## Problem

A PLS model predicts oxide thickness from furnace temperature traces. One run gives a centred trace vector $x\in\mathbb R^m$. The model has $a$ components, a loading matrix $P$ and a score matrix $R$, both real $m\times a$, and splits the trace as

$$x=PR^{\mathsf T}x+(I-PR^{\mathsf T})x,\qquad R^{\mathsf T}P=I_a,\qquad 1\le a<m .$$

(a) Show that the residual projector $E=I-PR^{\mathsf T}$ has spectral norm $1/\cos\theta_{\max}$, where $\theta_{\max}$ is the largest principal angle between $\operatorname{span}P$ and $\operatorname{span}R$.

(b) Deduce how $E$ amplifies uncorrelated sensor noise of equal variance.

(c) Evaluate the amplification for a two-component model of a three-segment temperature trace.

## Conventions

Vectors are columns, $\|\cdot\|$ is the Euclidean length of a vector and the spectral norm of a matrix, and $\Pi=PR^{\mathsf T}$.

Let the columns of $U$ and $V$ be orthonormal bases of $\operatorname{span}P$ and $\operatorname{span}R$, and put $M=V^{\mathsf T}U$. The principal angles $0\le\theta_1\le\dots\le\theta_a=\theta_{\max}\le\pi/2$ are defined by letting $\cos\theta_i$ be the singular values of $M$. These values do not exceed 1, because $\|V^{\mathsf T}Uz\|\le\|Uz\|=\|z\|$. They do not depend on the chosen bases, because a change of orthonormal basis multiplies $M$ by an orthogonal matrix.

## Solution to (a)

**Step 1: $\Pi$ is a projector.** From $R^{\mathsf T}P=I_a$,

$$\Pi^2=P(R^{\mathsf T}P)R^{\mathsf T}=\Pi,\qquad \Pi P=P,\qquad EP=0 .$$

The range of $\Pi$ is $\operatorname{span}P$. Hence $\Pi U=U$ and $EU=0$.

**Step 2: write $\Pi$ in orthonormal bases.** The condition $R^{\mathsf T}P=I_a$ gives $P$ and $R$ full column rank. So $P=UA$ and $R=VB$ with invertible $a\times a$ matrices $A$ and $B$. Substitution gives

$$B^{\mathsf T}MA=I_a\quad\Longrightarrow\quad M=B^{-\mathsf T}A^{-1},\qquad M^{-1}=AB^{\mathsf T}.$$

Thus $M$ is invertible, every $\cos\theta_i$ is positive, and

$$\Pi=UAB^{\mathsf T}V^{\mathsf T}=UM^{-1}V^{\mathsf T}. \tag{1}$$

**Step 3: reduce the norm of $E$ to vectors orthogonal to $\operatorname{span}P$.** Split any $x$ as $x=UU^{\mathsf T}x+y$ with $y=(I-UU^{\mathsf T})x$. Since $EU=0$, we have $Ex=Ey$, and $\|y\|\le\|x\|$. The maximum of $\|Ex\|$ over unit vectors is therefore reached on unit vectors $y\perp\operatorname{span}P$. Such vectors exist because $a<m$.

For such a $y$, $Ey=y-\Pi y$, where $\Pi y$ lies in $\operatorname{span}P$ and is orthogonal to $y$. By Pythagoras,

$$\|Ey\|^2=1+\|\Pi y\|^2. \tag{2}$$

**Step 4: find the largest $\|\Pi y\|$.** It is the norm of $K=\Pi(I-UU^{\mathsf T})$. The matrix $I-UU^{\mathsf T}$ is symmetric and idempotent, so with (1), $\Pi U=U$ and $V^{\mathsf T}V=I_a$,

$$KK^{\mathsf T}=\Pi\Pi^{\mathsf T}-(\Pi U)(\Pi U)^{\mathsf T}
=U\left[(M^{\mathsf T}M)^{-1}-I_a\right]U^{\mathsf T}.$$

The eigenvalues of $M^{\mathsf T}M$ are $\cos^2\theta_i$. On $\operatorname{span}P$ the eigenvalues of $KK^{\mathsf T}$ are therefore

$$\frac1{\cos^2\theta_i}-1=\tan^2\theta_i,$$

and on the orthogonal complement they are zero. The largest one is $\|K\|^2=\tan^2\theta_{\max}$.

**Step 5: combine.** Equation (2) gives

$$\|E\|^2=1+\tan^2\theta_{\max}\quad\Longrightarrow\quad
\boxed{\;\|I-PR^{\mathsf T}\|=\frac1{\cos\theta_{\max}}\;} \tag{3}$$

The condition $a<m$ is needed. For $a=m$ the matrices are square, $R^{\mathsf T}P=I$ implies $PR^{\mathsf T}=I$, and $E=0$.

**Step 6: a direction that attains the norm.** Suppose $\theta=\theta_{\max}>0$. Take unit singular vectors with $Mz=q\cos\theta$ and $M^{\mathsf T}q=z\cos\theta$, and set $u=Uz$, $v=Vq$. Define

$$y_0=\frac{v-u\cos\theta}{\sin\theta}.$$

Since $u^{\mathsf T}v=\cos\theta$, this is a unit vector. It is orthogonal to $\operatorname{span}P$, because $U^{\mathsf T}(v-u\cos\theta)=M^{\mathsf T}q-z\cos\theta=0$. Moreover,

$$V^{\mathsf T}y_0=\frac{q-q\cos^2\theta}{\sin\theta}=q\sin\theta,\qquad
\Pi y_0=UM^{-1}q\sin\theta=u\tan\theta .$$

Hence $Ey_0=y_0-u\tan\theta$, whose length is $\sqrt{1+\tan^2\theta}=1/\cos\theta$. The oblique projection adds a component inside $\operatorname{span}P$ to a disturbance that had none.

**Step 7: angles from the raw matrices.** From $P=UA$ and $R=VB$, $P^{\mathsf T}P=A^{\mathsf T}A$ and $R^{\mathsf T}R=B^{\mathsf T}B$. Also

$$(M^{\mathsf T}M)^{-1}=M^{-1}M^{-\mathsf T}=AB^{\mathsf T}BA^{\mathsf T}
=A\left[(R^{\mathsf T}R)(P^{\mathsf T}P)\right]A^{-1}.$$

Similar matrices have equal eigenvalues, so the eigenvalues of $(R^{\mathsf T}R)(P^{\mathsf T}P)$ are $1/\cos^2\theta_i$. Taking determinants,

$$\prod_{i=1}^a\frac1{\cos^2\theta_i}=\det(R^{\mathsf T}R)\,\det(P^{\mathsf T}P). \tag{4}$$

## Solution to (b)

Let $x=x_0+n$, where $x_0$ lies in $\operatorname{span}P$ and the noise $n$ has zero mean and covariance $\sigma^2I$. Then $Ex_0=0$, and the residual is $En$ with covariance $\sigma^2EE^{\mathsf T}$. The largest variance along any unit direction is the largest eigenvalue of this matrix:

$$\max_{\|g\|=1}\operatorname{Var}(g^{\mathsf T}En)=\sigma^2\|E\|^2=\frac{\sigma^2}{\cos^2\theta_{\max}}. \tag{5}$$

The noise standard deviation is thus amplified by up to $1/\cos\theta_{\max}$. The orthogonal residual $(I-UU^{\mathsf T})n$ has largest standard deviation $\sigma$, because its projector is symmetric with eigenvalues 0 and 1.

The mean squared residual length follows from the same pieces. Since $EU=0$, $E=(I-UU^{\mathsf T})-K$. The two terms have mutually orthogonal ranges, so their squared Frobenius norms add:

$$\langle\|En\|^2\rangle=\sigma^2\operatorname{tr}(E^{\mathsf T}E)=\sigma^2\left[m-a+\sum_{i=1}^a\tan^2\theta_i\right]. \tag{6}$$

## Solution to (c)

**Model system.** The trace is reduced to mean temperature deviations in three segments: ramp, stabilisation and oxidation hold. So $m=3$, and $a=2$ components are retained. The deviations are centred, unscaled and mutually uncorrelated in the training population, with standard deviations $d_i$. The thickness deviation is $b^{\mathsf T}x$ plus a term uncorrelated with $x$. All values of $d_i$ and $b_i$ are assumed:

| Segment | $d_i$ (K) | $b_i$ (nm/K) |
|---|---:|---:|
| Ramp | 5 | 0.001 |
| Stabilisation | 2 | 0.01 |
| Oxidation hold | 1 | 0.1 |

The trace covariance is $S=\operatorname{diag}(d_1^2,d_2^2,d_3^2)$, and the covariance of trace and thickness is $s=Sb$.

**PLS components.** The first weight, score variance and loading are

$$w_1=\frac{s}{\|s\|},\qquad \nu_1=w_1^{\mathsf T}Sw_1,\qquad p_1=\frac{Sw_1}{\nu_1}.$$

Removing $p_1w_1^{\mathsf T}x$ from the trace leaves the covariances

$$S_2=S-\nu_1p_1p_1^{\mathsf T},\qquad s_2=s-(w_1^{\mathsf T}s)p_1 .$$

The second component is

$$w_2=\frac{s_2}{\|s_2\|},\qquad p_2=\frac{S_2w_2}{w_2^{\mathsf T}S_2w_2},\qquad r_2=w_2-(p_1^{\mathsf T}w_2)w_1 .$$

The vector $r_2$ gives the second score directly from $x$, because $w_2^{\mathsf T}(x-p_1w_1^{\mathsf T}x)=r_2^{\mathsf T}x$. Thus $P=[p_1,p_2]$ and $R=[w_1,r_2]$.

**Check of $R^{\mathsf T}P=I_2$.** By construction $w_1^{\mathsf T}p_1=1$. Then $S_2w_1=Sw_1-\nu_1p_1=0$, which gives $w_1^{\mathsf T}p_2=0$. Next, $r_2^{\mathsf T}p_1=w_2^{\mathsf T}p_1-p_1^{\mathsf T}w_2=0$. Finally, $r_2^{\mathsf T}p_2=w_2^{\mathsf T}p_2=1$.

The numerical vectors are:

| Segment | $w_1$ | $r_2$ | $p_1$ | $p_2$ |
|---|---:|---:|---:|---:|
| Ramp | 0.2261 | -0.4995 | 2.1578 | -1.0166 |
| Stabilisation | 0.3618 | 0.6364 | 0.5524 | 0.2072 |
| Oxidation hold | 0.9044 | 2.1038 | 0.3453 | 0.1713 |

**Largest angle.** Both spans are planes through the origin of a three-dimensional space. They share a line, so $\theta_1=0$, and the product in (4) reduces to $1/\cos^2\theta_{\max}$.

The weights are orthonormal, because $w_1^{\mathsf T}s_2=w_1^{\mathsf T}s-(w_1^{\mathsf T}s)(w_1^{\mathsf T}p_1)=0$. The matrix $R$ equals $[w_1,w_2]$ times a triangular matrix with unit diagonal, so $\det(R^{\mathsf T}R)=1$. Equation (4) becomes

$$\frac1{\cos^2\theta_{\max}}=\|p_1\|^2\|p_2\|^2-(p_1^{\mathsf T}p_2)^2 .$$

With $\|p_1\|^2=$ 5.0805, $\|p_2\|^2=$ 1.1057 and $p_1^{\mathsf T}p_2=$ −2.0200, the right side is 1.537. Therefore

- $\theta_{\max}=$ 36.2 degrees,
- $\|E\|=1/\cos\theta_{\max}=$ 1.240.

**Noise in the residual.** Consider runs whose noise-free trace lies in $\operatorname{span}P$, as in (b). Let the sensor noise be uncorrelated between segments, with an assumed standard deviation $\sigma=$ 0.2 K in each. If $Ex=0$, then $x=\Pi x$ lies in $\operatorname{span}P$. The null space of $E$ is therefore two-dimensional, and $E$ has rank one. The residual has a single coordinate, and by (5) its standard deviation is

$$\frac{\sigma}{\cos\theta_{\max}}=\text{0.248 K}.$$

The orthogonal residual also has one coordinate, with standard deviation 0.2 K.

**Effect on an alarm limit.** Assume further that the noise is Gaussian, and set the limit for the absolute residual coordinate at $k\sigma$ with $k=$ 3. For the oblique residual the limit lies at $k\cos\theta_{\max}$ of its own standard deviations, so the false-alarm probability for a run whose noise-free trace lies in $\operatorname{span}P$ is

$$\operatorname{erfc}\!\left(\frac{k\cos\theta_{\max}}{\sqrt2}\right)=\text{1.55 percent}.$$

For the orthogonal residual of such a run it is $\operatorname{erfc}(k/\sqrt2)=$ 0.270 percent. To keep this second probability with the oblique residual, the limit must be raised from $k\sigma=$ 0.600 K to $k\sigma/\cos\theta_{\max}=$ 0.744 K.

$\theta_{\max}$ is varied in the figure, which shows the false-alarm probability of a single Gaussian residual coordinate with the alarm limit held at $k\sigma$, $k=$ 3. The oblique residual starts at the orthogonal value for $\theta_{\max}=0$ and gives more false alarms as the angle grows. The vertical line marks the two-component model at 36.2 degrees.

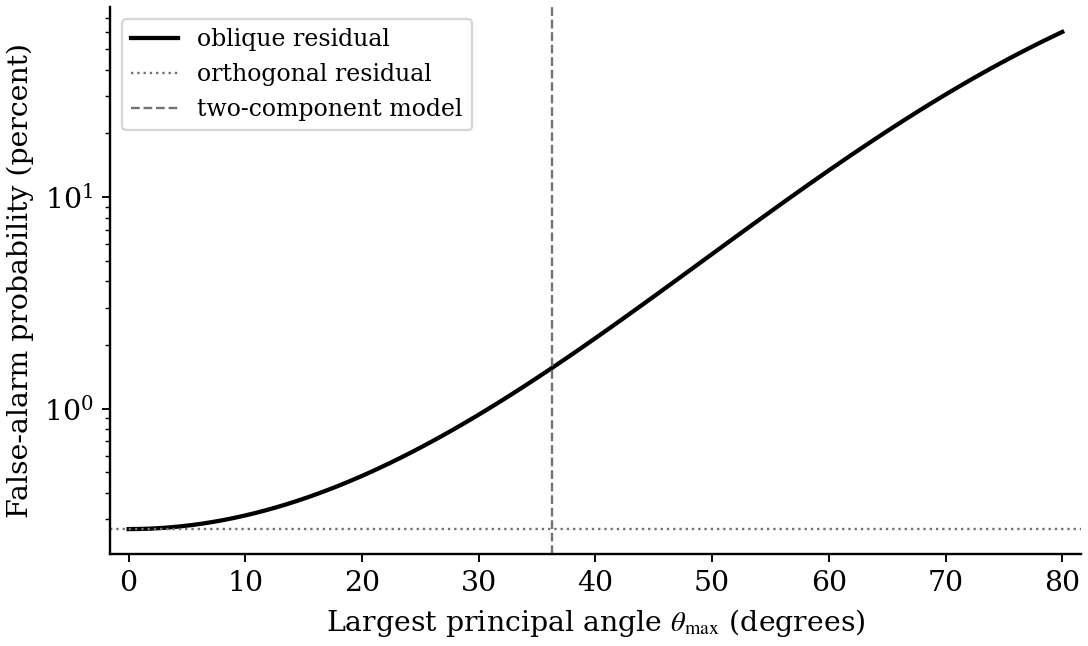

